## Problem: reading lifetimes from an open-circuit voltage decay

A model silicon p⁺–n–n⁺ diode has a thin base of width $W$ = 0.002 cm and donor density $N$ = 10¹⁴ cm⁻³, at $T$ = 300 K. Forward current has filled the base with electron–hole pairs and is then interrupted. At $t=0$ the resistive drop has vanished and the hole density is uniform, $p_0$ = 10¹⁷ cm⁻³.

Assumed parameters of the model are:

- emitter recombination coefficients $h_p=h_n=h$ = 2 × 10⁻¹⁴ cm⁴/s, for the p⁺ and n⁺ ends;
- bulk lifetimes $\tau_{HL}$ = 2 × 10⁻⁶ s at high injection and $\tau_{LL}$ = 8 × 10⁻⁷ s at low injection;
- ambipolar diffusion coefficient $D$ = 15 cm²/s.

Find (a) the slope $dV/dt$ at $t=0$ and the lifetime it implies, (b) the voltage drop and the slope at $t_1$ = 4 × 10⁻⁶ s, and (c) the slope at low injection.

**Premises.** The base is neutral, its donors are ionized, and Boltzmann statistics hold. Charge stored in the junction space-charge layers and in the emitters is left out. Throughout, $np\gg n_i^2$.

## Solution, with comments in the margin

**Comment 1. On "open circuit": zero current still lets carriers leave.**
Electrons enter the p⁺ emitter at the rate $h_p np$ per unit area and recombine there. The total current is zero, so holes must cross the same plane at the same rate and in the same direction. Pairs therefore leave the base. The n⁺ end takes a further $h_n np$. Each end counts once in the hole balance:

$$W\frac{dp}{dt}=-\frac{Wp}{\tau}-(h_p+h_n)\,np .$$

With $n=p+N$, division by $Wp$ gives the relative decay rate

$$-\frac1p\frac{dp}{dt}=\frac1\tau+\frac{(h_p+h_n)(p+N)}{W}.$$

The units of the last term are (cm⁴/s)(cm⁻³)/cm = s⁻¹.

**Comment 2. On the factor 2: count the junctions that respond.**
Boltzmann's relation for holes at the p⁺ junction makes its potential step fall by $(kT/q)\,d\ln p$ when $p$ rises. For electrons at the n⁺ junction the step falls by $(kT/q)\,d\ln n$. The terminal voltage is the total reduction of the two steps from equilibrium, so

$$V=\frac{kT}{q}\ln\frac{np}{n_i^2},\qquad
\frac{dV}{dt}=\frac{kT}{q}\left(1+\frac{p}{p+N}\right)\frac1p\frac{dp}{dt}.$$

The bracket tends to 2 for $p\gg N$, where both densities fall together. It tends to 1 for $p\ll N$, where the donors hold $n$ fixed. At constant temperature $n_i$ drops out of the slope.

**Comment 3. On "the slope gives the lifetime": which lifetime?**
For $p\gg N$ the two results combine to

$$\frac{dV}{dt}=-\frac{2kT}{q\,\tau_{\rm eff}},\qquad
\frac1{\tau_{\rm eff}}=\frac1{\tau_{HL}}+\frac{(h_p+h_n)p}{W}.$$

Here $\tau_{\rm eff}$ is the ratio of stored density to its loss rate at one instant. A small extra density added to $p$ would decay at a different rate, $1/\tau_{HL}+2(h_p+h_n)p/W$, because that rate is the derivative of a quadratic loss.

At $t=0$ the numbers are:

- bulk: $1/\tau_{HL}$ = 5.00 × 10⁵ s⁻¹;
- emitters: $2hp_0/W$ = 2.00 × 10⁶ s⁻¹;
- sum: $1/\tau_{\rm eff}$ = 2.50 × 10⁶ s⁻¹, so $\tau_{\rm eff}$ = 4.00 × 10⁻⁷ s.

With $kT/q$ = 0.0259 V, the initial slope is

$dV/dt$ = −1.29 × 10⁵ V/s.

Setting this slope equal to $-2kT/(q\tau_{HL})$ would return $\tau_{\rm eff}$, which is smaller than the bulk lifetime by the factor 5.00. The bulk and emitter rates are equal at $p=W/(2h\tau_{HL})$ = 2.50 × 10¹⁶ cm⁻³.

**Comment 4. On "thin base": how flat is the density?**
A flux of pairs toward the ends needs a gradient. Put the uniform decay rate into the diffusion equation $D\,p''=\partial p/\partial t+p/\tau_{HL}$. The bulk terms cancel, leaving $D\,p''=-2hp^2/W$ to first order. Two integrations from mid-base to either end give

$$\frac{p_{\rm mid}-p_{\rm end}}{p}=\frac{hpW}{4D}.$$

At $p_0$ this estimate is 6.7 percent, and it falls in proportion to $p$. With constant mobilities, the internal field at zero current and $n=p$ is proportional to $d\ln p/dx$. Its integral between two ends of equal density is zero, so the symmetric profile adds no base voltage.

**Comment 5. On "V falls linearly": the line must wait for the emitters.**
A straight line needs a constant relative decay rate. While $p\gg N$ but the emitter term matters, the rate changes with $p$. Separating variables in $dp/dt=-p/\tau_{HL}-2hp^2/W$ gives

$$p(t)=\frac{p_0e^{-t/\tau_{HL}}}{1+a\left(1-e^{-t/\tau_{HL}}\right)},\qquad a=\frac{2hp_0\tau_{HL}}{W}.$$

Since $V$ changes by $(2kT/q)\ln(p/p_0)$,

$$V(0)-V(t)=\frac{2kT}{q}\left[\frac{t}{\tau_{HL}}+\ln\!\left(1+a-a e^{-t/\tau_{HL}}\right)\right].$$

Here $a$ = 4.00. At $t_1$ the density is 3.04 × 10¹⁵ cm⁻³, which is 30 times $N$, so the high-injection formula applies. The voltage has dropped by 0.181 V, and the slope is

$dV/dt=-(2kT/q)\,(1/\tau_{HL}+2hp/W)$ = −2.90 × 10⁴ V/s.

The bulk term alone would give −2.59 × 10⁴ V/s.

For $t\gg\tau_{HL}$, provided $p\gg N$ still holds, the curve approaches a line of slope $-2kT/(q\tau_{HL})$. Extended back to $t=0$, that line meets the voltage axis below $V(0)$ by $(2kT/q)\ln(1+a)$ = 0.0832 V. This offset records the early emitter loss.

The voltage falls steeply at first, then bends toward the late line and approaches it from above. The plot shows $V(t)-V(0)$ from the high-injection formula with $p_0$ = 10¹⁷ cm⁻³, $W$ = 0.002 cm, $h$ = 2 × 10⁻¹⁴ cm⁴/s and $\tau_{HL}$ = 2 × 10⁻⁶ s held fixed. The decay by bulk recombination alone runs parallel to the late line, above it by the offset.

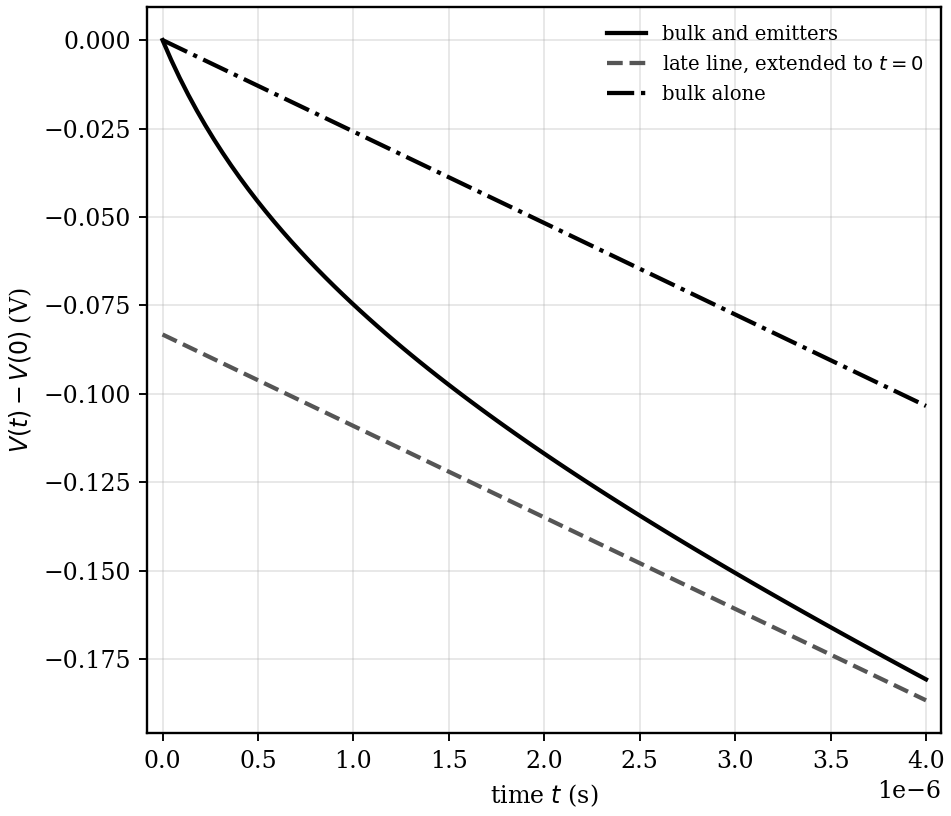

**Comment 6. On the low-level line: smaller prefactor, different lifetime.**
For $p\ll N$, Comments 1 and 2 give

$$\frac{dV}{dt}=-\frac{kT}{q}\left[\frac1{\tau_{LL}}+\frac{(h_p+h_n)N}{W}\right].$$

The emitter term is now constant, so it leaves the line straight. Its value is 2000 s⁻¹, against $1/\tau_{LL}$ = 1.25 × 10⁶ s⁻¹. Dropping it gives the short form $-kT/(q\tau_{LL})$. Keeping it,

$dV/dt$ = −3.24 × 10⁴ V/s.

Without emitter terms, the low-level slope divided by the high-level slope is $\tau_{HL}/(2\tau_{LL})$, here 1.25. The low-level line is therefore the steeper one in this model, although its prefactor is smaller. If $\tau_{HL}=2\tau_{LL}$, the two slopes coincide, and equal slopes do not imply equal lifetimes.

## Answers for the model diode

| Stage | Slope $dV/dt$ (V/s) | Lifetime in the slope formula |
|---|---|---|
| $t=0$, high injection | −1.29 × 10⁵ | $\tau_{\rm eff}$ = 4.00 × 10⁻⁷ s |
| $t=t_1$, high injection | −2.90 × 10⁴ | $\tau_{\rm eff}$ = 1.78 × 10⁻⁶ s |
| low injection | −3.24 × 10⁴ | 7.99 × 10⁻⁷ s, including the emitter term |

The voltage drop between $t=0$ and $t_1$ is 0.181 V.